# The branching plane from gap information alone

Where two Born–Oppenheimer surfaces meet in a cone, the degeneracy is lifted to first order within a plane of nuclear displacements, the branching plane. This page shows that the energy gap between the two surfaces determines that plane. We obtain it first from the Hessian of the squared gap at the apex, and then from a sequence of gap gradients near the apex, through an update rule that contains no non-adiabatic coupling. We derive how the error of the rule changes from step to step and apply it to a model of the $E\otimes e$ cone of H₃.

## 1. Premises and conventions

**Premise 1 (coordinates).** The nuclear geometry is described by $d\ge 3$ internal coordinates, collected in a column vector $\mathbf q$. Gradients, lengths, angles and projections refer to the Euclidean scalar product in these coordinates.

**Premise 2 (two real states).** The electronic Hamiltonian at clamped nuclei is real. Near $\mathbf q=0$, two of its states are separated in energy from all others. The space they span has a real orthonormal basis $\psi_1,\psi_2$ which, like the matrix elements below, is three times continuously differentiable in $\mathbf q$. In this basis the Hamiltonian is

$$H(\mathbf q)=S(\mathbf q)\begin{pmatrix}1&0\\0&1\end{pmatrix}+\begin{pmatrix}Z(\mathbf q)&X(\mathbf q)\\X(\mathbf q)&-Z(\mathbf q)\end{pmatrix},\tag{1}$$

with $S=(H_{11}+H_{22})/2$, $Z=(H_{11}-H_{22})/2$ and $X=H_{12}$.

**Premise 3 (a cone).** The states are degenerate at $\mathbf q=0$, so that $Z(0)=X(0)=0$, and the two vectors

$$\mathbf g=\nabla Z(0),\qquad \mathbf h=\nabla X(0)$$

are linearly independent. In this convention $\mathbf g$ is half the gradient of $H_{11}-H_{22}$.

The **branching plane** $\mathcal B$ is the span of $\mathbf g$ and $\mathbf h$. We write $\Pi$ for the orthogonal projector onto it and $\Pi_\perp=1-\Pi$. By Premise 3 and the implicit function theorem, the equations $Z=X=0$ define near the origin a seam of degeneracy of dimension $d-2$, whose tangent space at the origin is the orthogonal complement of $\mathcal B$.

By the **linear cone** we mean the special case $Z=\mathbf g\cdot\mathbf q$, $X=\mathbf h\cdot\mathbf q$ with a basis that does not depend on $\mathbf q$. Each statement that needs this special case says so.

## 2. Gap, gap gradient and coupling

The eigenvalues of (1) are $E_\pm=S\pm\sqrt{Z^2+X^2}$. The gap is therefore

$$D=E_+-E_-=2\sqrt{Z^2+X^2},\tag{2}$$

and $S$ has dropped out. Off the seam, define the mixing angle $\theta$ by

$$Z=\tfrac12D\cos\theta,\qquad X=\tfrac12D\sin\theta.\tag{3}$$

Substitution into (1) shows that the adiabatic states are

$$\Psi_+=\cos\tfrac\theta2\,\psi_1+\sin\tfrac\theta2\,\psi_2,\qquad \Psi_-=-\sin\tfrac\theta2\,\psi_1+\cos\tfrac\theta2\,\psi_2.$$

Differentiating (3) gives

$$\nabla Z=\tfrac12\cos\theta\,\nabla D-\tfrac12D\sin\theta\,\nabla\theta,\qquad \nabla X=\tfrac12\sin\theta\,\nabla D+\tfrac12D\cos\theta\,\nabla\theta.$$

These two equations are a rotation through $\theta$, and the inverse rotation yields

$$\tfrac12\nabla D=\cos\theta\,\nabla Z+\sin\theta\,\nabla X,\qquad \tfrac12D\,\nabla\theta=-\sin\theta\,\nabla Z+\cos\theta\,\nabla X.\tag{4}$$

The non-adiabatic coupling vector is $\mathbf f=\langle\Psi_-|\nabla\Psi_+\rangle$. For a real orthonormal basis, $\langle\psi_i|\nabla\psi_i\rangle=0$ and $\langle\psi_1|\nabla\psi_2\rangle=-\langle\psi_2|\nabla\psi_1\rangle$. Differentiating both the coefficients and the basis functions in $\Psi_+$ then gives

$$\mathbf f=\tfrac12\nabla\theta+\langle\psi_2|\nabla\psi_1\rangle.\tag{5}$$

The last term is bounded near the origin by Premise 2, so its product with $D$ tends to zero at the apex. On the linear cone it vanishes, and (4) becomes

$$\tfrac12\nabla D=\mathbf g\cos\theta+\mathbf h\sin\theta,\qquad D\,\mathbf f=-\mathbf g\sin\theta+\mathbf h\cos\theta.\tag{6}$$

Thus, at each point of the linear cone off the seam, the gap gradient and the coupling together span $\mathcal B$. Moreover, $D\mathbf f$ at mixing angle $\theta$ equals $\tfrac12\nabla D$ at mixing angle $\theta+\pi/2$. The direction that the coupling supplies at one geometry is supplied by the gap gradient at another.

## 3. The Hessian of the squared gap

By (6), the gradient of $D$ depends on the direction from which the apex is approached, so $D$ has no derivative there. Its square, $D^2=4(Z^2+X^2)$, is a polynomial in $Z$ and $X$ and is as smooth as they are. Two differentiations give

$$\partial_i\partial_jD^2=8\left(\partial_iZ\,\partial_jZ+\partial_iX\,\partial_jX+Z\,\partial_i\partial_jZ+X\,\partial_i\partial_jX\right).$$

At the apex $Z=X=0$, which removes the two terms containing second derivatives. The matrix $K$ with elements $K_{ij}=\tfrac18\partial_i\partial_jD^2$ at $\mathbf q=0$ is therefore

$$\boxed{K=\mathbf g\mathbf g^{\mathsf T}+\mathbf h\mathbf h^{\mathsf T}.}\tag{7}$$

This follows from Premises 1–3 without the restriction to the linear cone.

**Rank.** For any vector $\mathbf p$,

$$\mathbf p^{\mathsf T}K\mathbf p=(\mathbf g\cdot\mathbf p)^2+(\mathbf h\cdot\mathbf p)^2.$$

If $K\mathbf p=0$, both squares vanish and $\mathbf p$ is orthogonal to $\mathcal B$. Conversely, (7) gives $K\mathbf p=0$ for every $\mathbf p$ orthogonal to $\mathcal B$. The null space of $K$ is thus the orthogonal complement of $\mathcal B$. The range of a symmetric matrix is the orthogonal complement of its null space, so the range of $K$ is $\mathcal B$ and its rank is two.

**Choice of electronic basis.** Replace the basis by $\psi_1'=\cos\alpha\,\psi_1+\sin\alpha\,\psi_2$ and $\psi_2'=-\sin\alpha\,\psi_1+\cos\alpha\,\psi_2$, with constant $\alpha$. The pair $(Z,X)$ is rotated through $2\alpha$, and hence

$$\mathbf g'=\mathbf g\cos2\alpha+\mathbf h\sin2\alpha,\qquad \mathbf h'=-\mathbf g\sin2\alpha+\mathbf h\cos2\alpha.\tag{8}$$

The cross terms cancel in $\mathbf g'\mathbf g'^{\mathsf T}+\mathbf h'\mathbf h'^{\mathsf T}$, so $K$ and $\mathcal B$ do not depend on $\alpha$. The scalar product does depend on it:

$$\mathbf g'\cdot\mathbf h'=\mathbf g\cdot\mathbf h\,\cos4\alpha+\tfrac12\left(|\mathbf h|^2-|\mathbf g|^2\right)\sin4\alpha.$$

Its values at $\alpha=0$ and $\alpha=\pi/4$ are opposite, so it has a zero in that interval. A further rotation by $\pi/4$ interchanges the two lengths. From here on we therefore choose the basis such that

$$\mathbf g=g\,\mathbf e_1,\qquad \mathbf h=h\,\mathbf e_2,\qquad g\ge h>0,$$

with $\mathbf e_1,\mathbf e_2$ orthonormal. These are eigenvectors of $K$, with eigenvalues $g^2$ and $h^2$.

**The coupling from the gap.** Equation (6) has the form of (8) with $2\alpha=\theta$. The invariance of $K$ then gives, on the linear cone,

$$D^2\,\mathbf f\mathbf f^{\mathsf T}=K-\tfrac14\nabla D\,(\nabla D)^{\mathsf T}.\tag{9}$$

The right side is built from the gap, which thus fixes $\mathbf f$ up to its sign. That sign is a convention, since it reverses when $\Psi_-$ is replaced by $-\Psi_-$.

## 4. How the gap gradient turns

On the linear cone, introduce polar coordinates in the branching plane:

$$\mathbf q=\rho\,(\cos\varphi\,\mathbf e_1+\sin\varphi\,\mathbf e_2)+\Pi_\perp\mathbf q.$$

Then $D^2=4\,\mathbf q^{\mathsf T}K\mathbf q=4\rho^2(g^2\cos^2\varphi+h^2\sin^2\varphi)$, and $\nabla D=(4/D)\,K\mathbf q$. For $\rho>0$ the **unit gap gradient** is

$$\mathbf x=\frac{\nabla D}{|\nabla D|}=\frac{g^2\cos\varphi\,\mathbf e_1+h^2\sin\varphi\,\mathbf e_2}{\sqrt{g^4\cos^2\varphi+h^4\sin^2\varphi}}.\tag{10}$$

It lies in $\mathcal B$ and depends neither on $\rho$ nor on $\Pi_\perp\mathbf q$. Write it as $\mathbf x=\cos\chi\,\mathbf e_1+\sin\chi\,\mathbf e_2$. Taking the ratio of the components and differentiating gives

$$\tan\chi=\frac{h^2}{g^2}\tan\varphi,\qquad \frac{d\chi}{d\varphi}=\frac{g^2h^2}{g^4\cos^2\varphi+h^4\sin^2\varphi}>0.\tag{11}$$

The gradient therefore turns in the same sense as the polar angle. The two angles agree at multiples of $\pi/2$, so one circuit of the apex turns $\mathbf x$ through $2\pi$. For a circular cone, $g=h$, they agree everywhere; for $g>h$ the rate of turning varies between $h^2/g^2$ and $g^2/h^2$.

Since $\chi$ increases strictly and gains $\pi$ when $\varphi$ gains $\pi$, two gap gradients are parallel or antiparallel if and only if their polar angles differ by a multiple of $\pi$. Any other pair spans $\mathcal B$.

## 5. The update rule

Let $\mathbf q_0,\mathbf q_1,\dots$ be geometries off the seam at which $\nabla D=\nabla E_+-\nabla E_-$ is known and nonzero, and let $\mathbf x_k$ be the unit gap gradient at $\mathbf q_k$. We estimate the branching plane at step $k$ by the span of $\mathbf x_k$ and a unit vector $\mathbf y_k$ orthogonal to it. The projector onto this estimate is

$$\Pi_k=\mathbf x_k\mathbf x_k^{\mathsf T}+\mathbf y_k\mathbf y_k^{\mathsf T}.$$

The starting vector $\mathbf y_0$ is a guess. At each later step the new gradient fixes one direction of the plane, and we choose the other so that the plane changes as little as possible, in the sense that the overlap $\operatorname{tr}(\Pi_{k-1}\Pi_k)$ is largest. Define

$$a_k=\mathbf x_{k-1}\cdot\mathbf x_k,\qquad b_k=\mathbf y_{k-1}\cdot\mathbf x_k,\qquad N_k=\sqrt{a_k^2+b_k^2},$$

and assume $N_k>0$, which means that the new gradient is not orthogonal to the old plane. The overlap is

$$\operatorname{tr}(\Pi_{k-1}\Pi_k)=|\Pi_{k-1}\mathbf x_k|^2+|\Pi_{k-1}\mathbf y_k|^2=N_k^2+|\Pi_{k-1}\mathbf y_k|^2.$$

The first term does not involve $\mathbf y_k$. The second is at most 1 and reaches 1 when $\mathbf y_k$ lies in the old plane, so we put

$$\mathbf y_k=\lambda\,\mathbf x_{k-1}+\mu\,\mathbf y_{k-1}.$$

Orthogonality to $\mathbf x_k$ requires $\lambda a_k+\mu b_k=0$, and normalisation requires $\lambda^2+\mu^2=1$. The two solutions are $(\lambda,\mu)=\pm(b_k,-a_k)/N_k$, and both give the same plane. With the upper sign,

$$\boxed{\mathbf y_k=\frac{(\mathbf y_{k-1}\cdot\mathbf x_k)\,\mathbf x_{k-1}-(\mathbf x_{k-1}\cdot\mathbf x_k)\,\mathbf y_{k-1}}{\sqrt{(\mathbf y_{k-1}\cdot\mathbf x_k)^2+(\mathbf x_{k-1}\cdot\mathbf x_k)^2}}.}\tag{12}$$

The inputs are two successive unit gap gradients and the previous $\mathbf y$. Neither a coupling vector nor a second derivative enters. If the gradient does not turn, (12) gives $\mathbf y_k=-\mathbf y_{k-1}$, which leaves the projector unchanged.

## 6. The error on the linear cone

On the linear cone every $\mathbf x_k$ lies in $\mathcal B$, by (10), so the error of the estimate resides in $\mathbf y_k$. Let $\mathbf t_k=-\sin\chi_k\,\mathbf e_1+\cos\chi_k\,\mathbf e_2$ be the unit vector in $\mathcal B$ a quarter turn ahead of $\mathbf x_k$. Because $\mathbf y_{k-1}$ is orthogonal to $\mathbf x_{k-1}$, it can be written

$$\mathbf y_{k-1}=\cos\varepsilon_{k-1}\,\mathbf t_{k-1}+\sin\varepsilon_{k-1}\,\mathbf n,$$

where $\mathbf n$ is a unit vector orthogonal to $\mathcal B$. Reversing $\mathbf y_{k-1}$ reverses $\mathbf y_k$ and changes neither plane, so we may take $0\le\varepsilon_{k-1}\le\pi/2$. The estimated and true planes share the line along $\mathbf x_{k-1}$, and $\varepsilon_{k-1}$ is the angle by which one is tilted against the other about that line.

Let $\delta_k=\chi_k-\chi_{k-1}$ be the angle through which the gradient turns. Then

$$\mathbf x_k=\cos\delta_k\,\mathbf x_{k-1}+\sin\delta_k\,\mathbf t_{k-1},\qquad \mathbf t_k=-\sin\delta_k\,\mathbf x_{k-1}+\cos\delta_k\,\mathbf t_{k-1},$$

and the two scalar products are $a_k=\cos\delta_k$ and $b_k=\cos\varepsilon_{k-1}\sin\delta_k$. The numerator of (12) becomes

$$\begin{aligned}N_k\mathbf y_k&=\cos\varepsilon_{k-1}\left(\sin\delta_k\,\mathbf x_{k-1}-\cos\delta_k\,\mathbf t_{k-1}\right)-\cos\delta_k\sin\varepsilon_{k-1}\,\mathbf n\\&=-\cos\varepsilon_{k-1}\,\mathbf t_k-\cos\delta_k\sin\varepsilon_{k-1}\,\mathbf n.\end{aligned}$$

Its squared length is $N_k^2=\cos^2\varepsilon_{k-1}+\cos^2\delta_k\sin^2\varepsilon_{k-1}$, which is positive for $\varepsilon_{k-1}<\pi/2$. The part in $\mathcal B$ has kept its length, while the part along $\mathbf n$ has been multiplied by $\cos\delta_k$. The ratio of their lengths is $\tan\varepsilon_k$. For $\varepsilon_0<\pi/2$ we obtain

$$\boxed{\tan\varepsilon_k=|\cos\delta_k|\,\tan\varepsilon_{k-1}=\tan\varepsilon_0\prod_{j=1}^k|\cos\delta_j|.}\tag{13}$$

This law has five consequences on the linear cone.

1. **A correct plane stays correct.** If $\varepsilon_0=0$, then $\varepsilon_k=0$ for every sequence of geometries.
2. **A wrong plane improves when the gradient turns.** The tilt does not increase in any step. It tends to zero at least geometrically if $|\cos\delta_k|$ stays below a fixed number smaller than 1. A single step with $\delta_k=\pm\pi/2$ removes it.
3. **Radial motion corrects nothing.** Along a straight line through the apex, $\delta_k$ is $0$ or $\pm\pi$, and the tilt is unchanged.
4. **A finely divided turn corrects nothing in the limit.** If a total turn $\Delta$ is made in $m$ equal steps, $\tan\varepsilon$ is multiplied by $|\cos(\Delta/m)|^m$. The logarithm of this factor is $-\Delta^2/(2m)+O(m^{-3})$, so the factor tends to 1 as $m\to\infty$.
5. **The guess needs a component in the plane.** If $\varepsilon_0=\pi/2$, then $b_k=0$ and $\mathbf y_k=\pm\mathbf y_0$ for as long as $N_k>0$.

**Relation of $\mathbf y$ to the coupling.** When the tilt is zero, $\mathbf y_k$ and $\mathbf f$ both lie in $\mathcal B$, and $\mathbf y_k$ points along the part of $\pm\mathbf f$ orthogonal to $\mathbf x_k$. From (6),

$$\tfrac12\nabla D\cdot D\mathbf f=(h^2-g^2)\sin\theta\cos\theta.$$

For $g>h$ this vanishes on the principal axes of the cone; elsewhere $\mathbf y_k$ and $\mathbf f$ differ in direction. For a circular cone it vanishes at every angle, and (6) also gives $|D\mathbf f|=\tfrac12|\nabla D|=g$. Hence, for a circular linear cone and zero tilt,

$$\mathbf f=\pm\frac{|\nabla D|}{2D}\,\mathbf y_k.\tag{14}$$

## 7. The error with nonlinear terms

We now return to general $Z$ and $X$ obeying Premises 1–3. The gradient can leave $\mathcal B$, so we measure two errors:

$$u_k=|\Pi_\perp\mathbf x_k|,\qquad v_k=|\Pi_\perp\mathbf y_k|.$$

The estimated plane equals $\mathcal B$ when both vanish.

**Error of the gradient.** The second derivatives of $Z$ and $X$ are bounded in a small ball about the origin. There is therefore a constant $M$ such that, in this ball,

$$\left(|\nabla Z-\mathbf g|^2+|\nabla X-\mathbf h|^2\right)^{1/2}\le M|\mathbf q|.$$

By (4), $\tfrac12\nabla D$ is the sum of $\mathbf g\cos\theta+\mathbf h\sin\theta$ and a remainder $\cos\theta\,(\nabla Z-\mathbf g)+\sin\theta\,(\nabla X-\mathbf h)$. The first part lies in $\mathcal B$ and has length at least $h$. The remainder has length at most $M|\mathbf q|$, by the Cauchy–Schwarz inequality. The component of the sum outside $\mathcal B$ is thus at most $M|\mathbf q|$, and its total length is at least $h-M|\mathbf q|$. For $M|\mathbf q_k|<h$,

$$u_k\le\frac{M|\mathbf q_k|}{h-M|\mathbf q_k|}.\tag{15}$$

**Error of the second vector.** Applying $\Pi_\perp$ to (12) gives

$$\Pi_\perp\mathbf y_k=\frac{b_k\,\Pi_\perp\mathbf x_{k-1}-a_k\,\Pi_\perp\mathbf y_{k-1}}{N_k}.$$

With $c_k=|a_k|/N_k$ and $s_k=|b_k|/N_k$, both at most 1, the triangle inequality yields

$$v_k\le c_k\,v_{k-1}+s_k\,u_{k-1}.\tag{16}$$

The first term is the old error, reduced by the factor $c_k$. The second is the error taken over from the previous gradient; it is absent on the linear cone.

**Convergence.** Suppose that $c_k\le c<1$ at every step. Using $s_k\le1$ and applying (16) repeatedly,

$$v_k\le c^k\,v_0+\sum_{j=0}^{k-1}c^{\,k-1-j}\,u_j.\tag{17}$$

If the geometries approach the apex, $u_j\to0$ by (15). Given any $\eta>0$, choose an index beyond which $u_j<\eta$. The terms of the sum beyond that index add up to less than $\eta/(1-c)$, and the finitely many earlier terms tend to zero as $k$ grows, as does $c^kv_0$. Since $\eta$ is arbitrary, $v_k\to0$.

We have therefore shown that, under Premises 1–3, **the rule (12) gives $\Pi_k\to\Pi$ for any sequence $\mathbf q_k\to0$ off the seam with $N_k>0$ and $c_k\le c<1$.**

## 8. Illustration: the $E\otimes e$ cone of a model H₃

### The model

Number the atoms 1, 2, 3 and let $r_i$ be the length of the side opposite atom $i$. The coordinates are $q_i=r_i-r_0$, measured from an equilateral triangle of side $r_0$, so $d=3$. An orthonormal basis of this space is

$$\mathbf e_1=\frac{(2,-1,-1)^{\mathsf T}}{\sqrt6},\qquad \mathbf e_2=\frac{(0,1,-1)^{\mathsf T}}{\sqrt2},\qquad \mathbf n=\frac{(1,1,1)^{\mathsf T}}{\sqrt3}.$$

The first two vectors form the degenerate $e$ pair of distortions, and $\mathbf n$ is the breathing displacement.

We model the electrons by one spin $\tfrac12$ on each atom, with the exchange Hamiltonian

$$\hat H=S(\mathbf q)+\sum_{i=1}^3J_i\,\hat P_i,\qquad J_i=J_0\,e^{-\beta q_i}.$$

Here $\hat P_i$ interchanges the spins at the two ends of side $i$, and $S$ is any smooth function symmetric in the three sides. We assume the round values $J_0$ = 2 eV and $\beta$ = 2 Å⁻¹. All numbers below belong to this model and are not measured properties of H₃.

Let $|i\rangle$ be the state with spin $i$ down and the other two up. The symmetric sum of these three states belongs to the quartet and has energy $S+J_1+J_2+J_3$. The two doublet states orthogonal to it are

$$\psi_1=\frac{|2\rangle-|3\rangle}{\sqrt2},\qquad \psi_2=\frac{2|1\rangle-|2\rangle-|3\rangle}{\sqrt6}.$$

Applying the interchanges to these states gives, in terms of Pauli matrices,

$$P_1=-\sigma_z,\qquad P_2=\tfrac12\sigma_z-\tfrac{\sqrt3}{2}\sigma_x,\qquad P_3=\tfrac12\sigma_z+\tfrac{\sqrt3}{2}\sigma_x.$$

The doublet block therefore has the form (1). With $\mathbf J=(J_1,J_2,J_3)^{\mathsf T}$,

$$Z=\tfrac12(J_2+J_3)-J_1=-\sqrt{\tfrac32}\;\mathbf e_1\cdot\mathbf J,\qquad X=\tfrac{\sqrt3}{2}(J_3-J_2)=-\sqrt{\tfrac32}\;\mathbf e_2\cdot\mathbf J.$$

Both vanish when the three sides are equal, so the seam is the line of equilateral triangles. At the origin the quartet lies $3J_0$ above the doublets, which isolates the pair as Premise 2 requires. Differentiation at the origin gives

$$\mathbf g=\kappa\,\mathbf e_1,\qquad \mathbf h=\kappa\,\mathbf e_2,\qquad \kappa=\sqrt{\tfrac32}\,\beta J_0.$$

To first order the traceless part of (1) is $\kappa\,[(\mathbf e_1\cdot\mathbf q)\,\sigma_z+(\mathbf e_2\cdot\mathbf q)\,\sigma_x]$, the linear $E\otimes e$ Jahn–Teller matrix. The cone is circular, with $\kappa$ = 4.90 eV/Å. Equation (7) gives $K=\kappa^2(1-\mathbf n\mathbf n^{\mathsf T})$, which has the twofold eigenvalue 24 eV²/Å² in the $e$ plane and the eigenvalue zero along the breathing direction.

For the update we keep the full exponentials. With $\bar J$ the mean of the three $J_i$, equation (2) and its derivative read

$$D^2=6\sum_i(J_i-\bar J)^2,\qquad \frac{\partial D}{\partial q_i}=-\frac{6\beta J_i\,(J_i-\bar J)}{D}.\tag{18}$$

Because $\sum_iJ_i(J_i-\bar J)=\sum_i(J_i-\bar J)^2$, the three derivatives add up to $-\beta D$. The gradient thus has a breathing component, and $u=\beta D/(\sqrt3\,|\nabla D|)$ is nonzero off the seam.

### The sequence of geometries

We take points on a spiral towards the apex,

$$\mathbf q_k=\rho_k\,(\cos k\omega\;\mathbf e_1+\sin k\omega\;\mathbf e_2),\qquad \rho_k=\rho_0/2^k,\qquad k=0,\dots,6,$$

with $\rho_0$ = 0.1 Å and $\omega$ = 75°. The starting guess is deliberately wrong. With $\mathbf t_0=\mathbf n\times\mathbf x_0/|\mathbf n\times\mathbf x_0|$, it is

$$\mathbf y_0=\cos\varepsilon_0\,\mathbf t_0+\sin\varepsilon_0\,(\mathbf x_0\times\mathbf t_0),$$

where $\varepsilon_0$ = 60°. Each $\mathbf x_k$ follows from (18) and each later $\mathbf y_k$ from (12).

The angle $\gamma_k$ between the estimated and true planes is the angle between their normals, $\mathbf x_k\times\mathbf y_k$ and $\mathbf n$, taken between $0$ and $\pi/2$. Expanding $\mathbf n$ in the orthonormal triple $\mathbf x_k$, $\mathbf y_k$, $\mathbf x_k\times\mathbf y_k$ gives

$$\sin^2\gamma_k=u_k^2+v_k^2.$$

On the linear cone, $u_k=0$ and $\delta_k=\omega$, so $\gamma_k$ reduces to the $\varepsilon_k$ of (13), with $\tan\varepsilon_k=|\cos\omega|^k\tan\varepsilon_0$. The last column lists this value.

| $k$ | $\rho_k$ (Å) | $D$ (eV) | $c_k$ | $u_k$ | $v_k$ | $\gamma_k$ (°) | $\varepsilon_k$, linear cone (°) |
|---|---|---|---|---|---|---|---|
| 0 | 0.1000 | 0.943 | – | 0.1189 | 0.8599 | 60.2 | 60 |
| 1 | 0.0500 | 0.497 | 0.551 | 0.0567 | 0.5731 | 35.2 | 24.1 |
| 2 | 0.0250 | 0.245 | 0.233 | 0.0288 | 0.1885 | 11.0 | 6.62 |
| 3 | 0.0125 | 0.122 | 0.304 | 0.0145 | 0.0848 | 4.94 | 1.72 |
| 4 | 0.0063 | 0.0614 | 0.249 | 0.0072 | 0.0352 | 2.06 | 0.445 |
| 5 | 0.0031 | 0.0306 | 0.256 | 0.0036 | 0.0160 | 0.938 | 0.115 |
| 6 | 0.0016 | 0.0153 | 0.263 | 0.0018 | 0.0077 | 0.453 | 0.0298 |

### Results

The angle between the planes decreases at every step, from 60.2° to 0.453°. The largest $c_k$ is 0.551, which is below 1. With this value of $c$, (17) bounds $v_6$ by 0.0521, and the computed value 0.0077 satisfies the bound.

The final angle is larger than the 0.0298° of the linear cone. In the last step the two terms of (16) are $c_6v_5$ = 0.0042, carried over from the old error, and $s_6u_5$ = 0.0035, taken over from the breathing component of the previous gradient. Their sum equals $v_6$, so (16) is attained in this step.

Does the error of the full model fall as fast as that of the linear cone? The figure shows $\gamma_k$ on a logarithmic scale for $\omega$ = 75° and $\varepsilon_0$ = 60°, together with the linear-cone law (13), drawn as a continuous curve, and the angle $\arcsin u_k$ by which the gradient leaves $\mathcal B$. The full model converges more slowly: in the last step $\varepsilon_k$ is multiplied by 0.26 but $\gamma_k$ by 0.48, so that $\gamma_k$ runs nearly parallel to the error of the gradient, which roughly halves each time $\rho_k$ is halved.

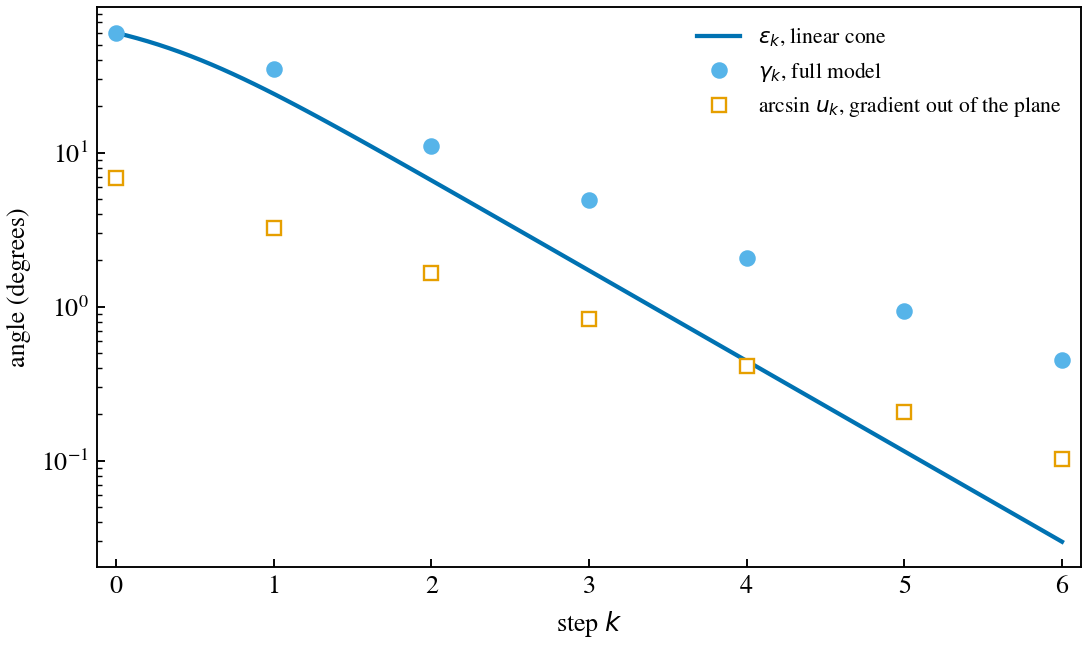

Finally, we compare with the coupling, which has not been used in the iteration. The spin basis does not depend on $\mathbf q$, so (3), (4) and (5) give

$$\mathbf f=\frac{2\,(Z\,\nabla X-X\,\nabla Z)}{D^2}.$$

At $\mathbf q_6$ this vector has length 320.0 Å⁻¹, and the length $|\nabla D|/(2D)$ obtained from the gap through (14) is 320.0 Å⁻¹. The lines along $\mathbf f$ and $\mathbf y_6$ enclose an angle of 0.464°. In this model, seven gap gradients thus locate both the branching plane and the line of the coupling vector to within one degree.